\section*{Light-independent noise of the logarithmic pixel}

\subsection*{Result and conventions}

A photodiode with photocurrent $I$ discharges a node of capacitance $C$. An n-channel transistor in weak inversion recharges it: its gate voltage is fixed, its source is the node, and its drain is high enough for saturation. Let $q>0$ be the elementary charge and $U_T=kT/q$. For steady light the node voltage has the variance $\sigma_V^2$, and the intensity inferred from one unfiltered sample has the relative standard deviation $\sigma_{\mathrm{rel}}$:
\begin{equation}
\sigma_V^2=\frac{kT}{C},\qquad
\sigma_{\mathrm{rel}}=\frac{\sigma_V}{U_T}=\sqrt{\frac{q}{C\,U_T}} .
\end{equation}
Neither contains $I$. The premises are:
\begin{itemize}
\item Photoelectrons arrive as a Poisson process, and dark current is zero.
\item Electrons cross the load one at a time, in one direction, at a rate set by the present node voltage.
\item $C$ does not depend on voltage, and the readout adds no noise.
\end{itemize}
Spectral densities are one-sided.

\subsection*{From the load to a counting model}

At fixed gate voltage the load current depends on the node voltage $V$ as $I_L\propto e^{-V/U_T}$. The operating point $V_0$ is where $I_L=I$. With $v=V-V_0$,
\begin{equation}
I_L=I\,e^{-v/U_T}\simeq I\left(1-\frac{v}{U_T}\right),
\qquad g=-\frac{dI_L}{dV}\bigg|_{V_0}=\frac{I}{U_T}.
\end{equation}
The tangent reaches zero current at $v=U_T$. Count the electrons on the node from that point, and choose the charge origin so that their number $N$ is $0,1,2,\dots$ Each electron lowers the voltage by $q/C$, so
\begin{equation}
v=U_T-\frac{qN}{C},\qquad
\frac{I_L}{q}=\frac{N}{\tau},\qquad
\tau=\frac{C\,U_T}{I}.
\end{equation}
Each counted electron therefore leaves at the rate $1/\tau$. Photoelectrons arrive at the rate
\begin{equation}
\frac{I}{q}=\frac{M}{\tau},\qquad M=\frac{C\,U_T}{q}.
\end{equation}
The model has one node, one integer variable, and two kinds of event.

\subsection*{Closed solution}

The probability $p_N$ of finding $N$ electrons obeys
\begin{equation}
\tau\frac{dp_N}{dt}=M\,p_{N-1}+(N+1)\,p_{N+1}-(M+N)\,p_N,
\qquad p_{-1}=0 .
\end{equation}
The light level enters through $\tau$, which sets the speed of the process. It does not enter the right-hand side, so the stationary distribution is independent of $I$.

In the stationary state no net probability flows between $N-1$ and $N$, because nothing can flow below $N=0$. Hence $M\,p_{N-1}=N\,p_N$, and normalisation gives
\begin{equation}
p_N=e^{-M}\frac{M^N}{N!}.
\end{equation}
For this Poisson distribution $\langle N\rangle=M$ and $\langle N(N-1)\rangle=M^2$. The variance is then $M^2+M-M^2=M$, and
\begin{equation}
\sigma_V^2=\frac{q^2}{C^2}\,M=\frac{q\,U_T}{C}=\frac{kT}{C}.
\end{equation}

To read the intensity, note that the steady node voltage is a constant minus $U_T\ln I$. A voltage deviation $v$ is therefore read, to first order, as the relative intensity deviation
\begin{equation}
\frac{\delta I}{I}=-\frac{v}{U_T}=\frac{N-M}{M},
\qquad \sigma_{\mathrm{rel}}=\frac{1}{\sqrt M}.
\end{equation}
The number $M$ is also the mean number of photoelectrons that arrive during one $\tau$. More light shortens $\tau$ in proportion, so this number stays the same.

Define the contrast limit as the logarithmic contrast $\ln(I'/I)$ whose steady voltage step equals one $\sigma_V$, for a single sample against a noise-free reference. The step has the size $U_T\ln(I'/I)$, so the limit is $1/\sqrt M$. Halving it takes four times the capacitance, and this makes $\tau$ four times longer at a given photocurrent.

\subsection*{Comparison with the general noise calculation}

The small-signal calculation treats the two currents as independent sources of shot noise, each with density $2qI$. They drive the conductance $g$ in parallel with $C$:
\begin{equation}
S_V(f)=\frac{4qI}{g^2+(2\pi fC)^2},\qquad
\int_0^\infty S_V\,df=\frac{qI}{gC}.
\end{equation}
Here $I$ cancels because $g=I/U_T$, and the integral is $kT/C$.

The counting model also gives the same spectrum. Its mean obeys $d\langle N\rangle/dt=(M-\langle N\rangle)/\tau$, so the stationary covariance at delay $t$ is $M e^{-|t|/\tau}$. The Wiener--Khinchin theorem then gives
\begin{equation}
S_V(f)=\frac{q^2}{C^2}\,4\int_0^\infty M e^{-t/\tau}\cos(2\pi ft)\,dt
=\frac{4qU_T^2/I}{1+(2\pi f\tau)^2},
\end{equation}
which is the previous density with $g=I/U_T$ inserted.

\subsection*{The same pixel at two light levels}

Take $T=$ 300 K and an assumed node capacitance of 5 fF. The numbers below belong to this model pixel, with the load in weak inversion at both currents. They give $U_T=$ 25.9 mV and $M=$ 807 electrons.

\begin{center}
\begin{tabular}{lll}
\hline
Quantity & 1 pA & 1 nA \\
\hline
Time constant $\tau$ & 0.129 ms & 129 ns \\
Corner frequency $1/(2\pi\tau)$ & 1.23 kHz & 1.23 MHz \\
$S_V(0)$ in $\mu\mathrm{V}^2/\mathrm{Hz}$ & 428 & 0.428 \\
Unfiltered $\sigma_V$ & 0.910 mV & 0.910 mV \\
Unfiltered $\sigma_{\mathrm{rel}}$ & 3.52\,\% & 3.52\,\% \\
\hline
\end{tabular}
\end{center}

The brighter state lies 179 mV lower in node voltage. Its noise density at zero frequency is smaller by the factor $I_1/I_2$, where $I_1$ and $I_2$ are the lower and the higher photocurrent. Its bandwidth is larger by $I_2/I_1$, and the two factors cancel in the variance.

The cancellation needs the full bandwidth. An ideal low-pass filter that passes frequencies from zero to $B$ leaves
\begin{equation}
\sigma_V^2(B)=\int_0^B S_V\,df
=\frac{kT}{C}\,\frac{2}{\pi}\arctan(2\pi B\tau),
\end{equation}
which depends on $I$ through $\tau$. For $B=$ 1 kHz, the ratio $\sigma_V(B)/U_T$ is 2.32\,\% at 1 pA and 0.0801\,\% at 1 nA.

The plot below shows $\sigma_V(B)/U_T$ against the filter bandwidth $B$ for the two photocurrents, at $T=$ 300 K and $C=$ 5 fF. Both curves rise to the same unfiltered value $1/\sqrt M$, but the brighter state needs a bandwidth larger by the factor $I_2/I_1$ to come equally close to it.

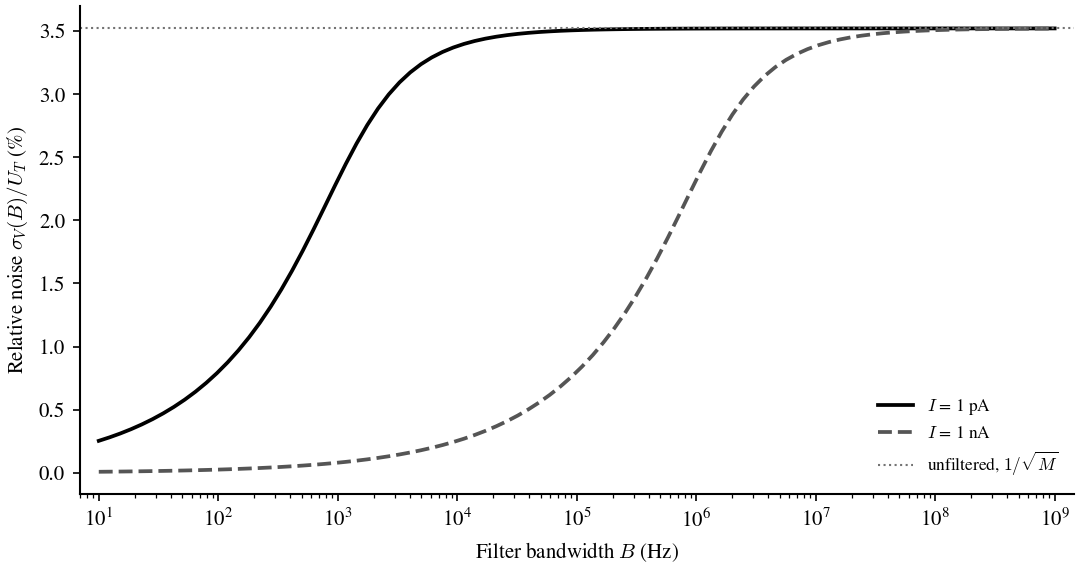

\subsection*{Check with the exponential load}

The tangent can be replaced by the exponential law. Let $n$ be the number of electrons above the operating point, now taken to lie at an integer charge, so that $v=-qn/C$ and $n$ may be negative. Evaluate the load rate for the step $n\to n-1$ at the mean of the voltages before and after it. The rate is $(I/q)\,e^{(n-1/2)/M}$, while arrivals keep the rate $I/q$. Zero net flow between neighbouring states requires
\begin{equation}
p_{n-1}=e^{(n-1/2)/M}\,p_n
\quad\Longrightarrow\quad
p_n\propto e^{-n^2/(2M)} .
\end{equation}
The photocurrent has again cancelled. The distribution is symmetric, so $\langle n\rangle=0$. For the model pixel, with the states limited to $|n|\le$ 250, direct summation gives $\langle n^2\rangle/M=$ 1.000000.

The inferred logarithmic intensity deviates by $-v/U_T=n/M$. Its standard deviation from the sum is 3.52\,\%, to be compared with $1/\sqrt M=$ 3.52\,\% from the counting model.